# Carbon-capacity window for a C₄F₈/Ar contact stopping on silicon

## Balance and premises

I count carbon atoms. At the contact floor, $\Gamma_c$ is the flux of carbon in film-forming radicals, $s$ its sticking probability (the same on every surface here), and $\Gamma_i$ the ion flux. An ion removes $Y_c$ carbons directly from a closed film. On oxide it also removes $Y_{ox}$ SiO₂ units, each taking $c$ carbons. I let oxygen leave only with carbon and assume enough fluorine to carry off the silicon. Then $c=1$ if a unit's two oxygens leave as one CO₂, and $c=2$ if they leave as two CO.

Let $u$ be the film's carbon per area divided by $n_0$, the content of a just-closed layer. Below $u=1$, I take both carbon sinks proportional to $u$. Above it, direct removal stays at $Y_c$, while the substrate yields fall as $e^{-(u-1)/\lambda}$. The silicon yield is a constant $Y_{Si}$ up to $u=1$.

The dimensional quantities $\Gamma_c$, $\Gamma_i$ and $n_0$ leave one time scale and three groups for the film:

$$t_0=\frac{n_0}{Y_c\Gamma_i},\qquad \rho=\frac{s\Gamma_c}{Y_c\Gamma_i},\qquad \kappa=\frac{cY_{ox}}{Y_c},\qquad \lambda .$$

With $\tau=t/t_0$, silicon obeys $du/d\tau=\rho-\min(u,1)$. Oxide obeys

$$\frac{du}{d\tau}=\begin{cases}\rho-(1+\kappa)u, & u\le 1\\ \rho-1-\kappa e^{-(u-1)/\lambda}, & u>1.\end{cases}$$

Silicon is buried if $\rho>1$. Initially bare oxide settles at $u_0=\rho/(1+\kappa)<1$ if $\rho<1+\kappa$. Hence

$$\boxed{Y_c<\frac{s\Gamma_c}{\Gamma_i}<Y_c+cY_{ox}}$$

"Infinite selectivity" means that the ratio of etch rates grows without bound as the silicon film thickens.

The starting film matters. Inside the window, oxide has a second, unstable balance at

$$u_*=1+\lambda\ln\frac{\kappa}{\rho-1}.$$

Oxide that starts with $u>u_*$ is buried too.

## Regimes of the carbon supply, $\rho$

- **$\rho<1$:** silicon settles at $u=\rho$ and keeps etching.
- **Just above the lower edge, $\rho=1+\delta$:** the silicon film thickens at the slow rate $\delta$ per $t_0$.
- **Just below the upper edge, $\rho=1+\kappa-\varepsilon$:** the tolerance for excess film on oxide closes as $u_*-1\simeq\lambda\varepsilon/\kappa$.
- **$\rho\gg1+\kappa$:** both surfaces are buried. A bare surface closes after $\tau\simeq1/\rho+a/(2\rho^2)$, with $a=1$ on silicon and $a=1+\kappa$ on oxide. The substrate enters only in the correction.

The crossovers are $\rho=1$ and $\rho=1+\kappa$.

## Regimes of the oxide's capacity, $\kappa$

The logarithmic width of the window is $\ln(1+\kappa)$. It is $\kappa-\kappa^2/2$ for small $\kappa$ and $\ln\kappa+1/\kappa$ for large $\kappa$. I place the crossover at $\kappa=1$, where the upper edge is twice the lower.

The oxide yield per ion is

$$Y=Y_{ox}\frac{\rho}{1+\kappa}.$$

For small $\kappa$ it is $Y_{ox}\rho(1-\kappa)$. For large $\kappa$ at fixed $\rho$ it becomes $(s\Gamma_c/c\Gamma_i)(1-1/\kappa)$: carbon supply sets the rate.

## Silicon lost before burial

When the oxide clears, I let silicon inherit the film $u_0$. Closing the layer takes $\int_{u_0}^1du/(\rho-u)$; the attenuated tail adds $\lambda/(\rho-1)$. With silicon atom density $n_{Si}$, the total loss is

$$d=\frac{Y_{Si}n_0}{Y_cn_{Si}}\left[\ln\frac{\rho\kappa}{(1+\kappa)(\rho-1)}+\frac{\lambda}{\rho-1}\right].$$

Near the lower edge the bracket is $\lambda/\delta+\ln(1/\delta)+\ln[\kappa/(1+\kappa)]$, up to terms that vanish with $\delta$. Near the upper edge it is

$$\frac{\lambda}{\kappa}+\varepsilon\left[\frac{\lambda}{\kappa^2}+\frac{1}{\kappa(1+\kappa)}\right].$$

Both terms of $d$ fall with $\rho$, so $\lambda/\kappa$ is the bracket's lower bound in the window.

The two terms are equal at

$$\lambda_\times=(\rho-1)\ln\frac{\rho\kappa}{(1+\kappa)(\rho-1)}<1.$$

For $\lambda\ll\lambda_\times$ the logarithm leads and the tail corrects it; for $\lambda\gg\lambda_\times$ the roles reverse. Scaling both fluxes together changes the duration, but not $d$.

## Numbers for a model contact

I set $\Gamma_i$ = 10¹⁶ cm⁻² s⁻¹ and $\Gamma_c$ = 1.2 × 10¹⁷ cm⁻² s⁻¹. My assumed parameters are:

| Parameter | Assumed value |
|---|---|
| $s$ | 0.05 |
| $Y_c$ | 0.4 |
| $Y_{ox}$ | 0.5 |
| $Y_{Si}$ | 0.5 |
| $c$ | 1.5 |
| $\lambda$ | 2 |
| $n_0$ | 3 × 10¹⁵ cm⁻² |
| $n_{Si}$ | 5 × 10²² cm⁻³ |
| SiO₂ unit density | 2.2 × 10²² cm⁻³ |

The model then gives:

| Result | Value |
|---|---|
| $s\Gamma_c/\Gamma_i$ | 0.600 |
| Window in $s\Gamma_c/\Gamma_i$ | 0.4 to 1.15 |
| Upper edge for $c=1$; $c=2$ | 0.900; 1.40 |
| Window in $\Gamma_i$ at fixed $\Gamma_c$ | 5.22 × 10¹⁵ to 1.50 × 10¹⁶ cm⁻² s⁻¹ |
| $\rho$; $\kappa$ | 1.50; 1.88 |
| $u_0$; $u_*$ | 0.522; 3.64 |
| $\lambda_\times$ | 0.336 |
| Oxide etch rate | 1.19 nm/s |
| Total silicon loss $d$ | 3.50 nm |
| Loss at the upper edge | 0.800 nm |

The operating point lies inside the window for every $c$ from 1 to 2. Since $\lambda>\lambda_\times$, the tail supplies more than half of the silicon loss.

The plot below shows the oxide's two balances against $\rho$ inside the window, with $\kappa$ = 1.88 and $\lambda$ = 2 held fixed. Oxide that starts below the upper curve settles on the lower one; oxide that starts above it is buried. The largest tolerable starting film falls from $u_*$ = 3.64 at the operating point to a just-closed layer at the upper edge, where the two balances meet.

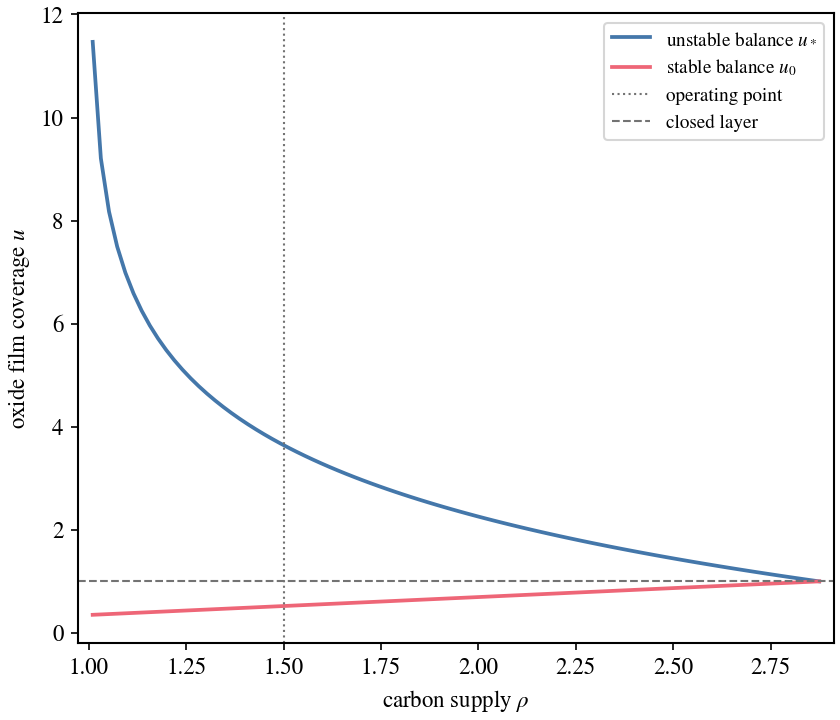

During an overetch of 60 s, oxide still exposed elsewhere under the same fluxes loses 71.1 nm. Dividing by the total $d$ gives a depth selectivity of at least 20.3: the rate ratio diverges, but the depth ratio stays finite at any finite time.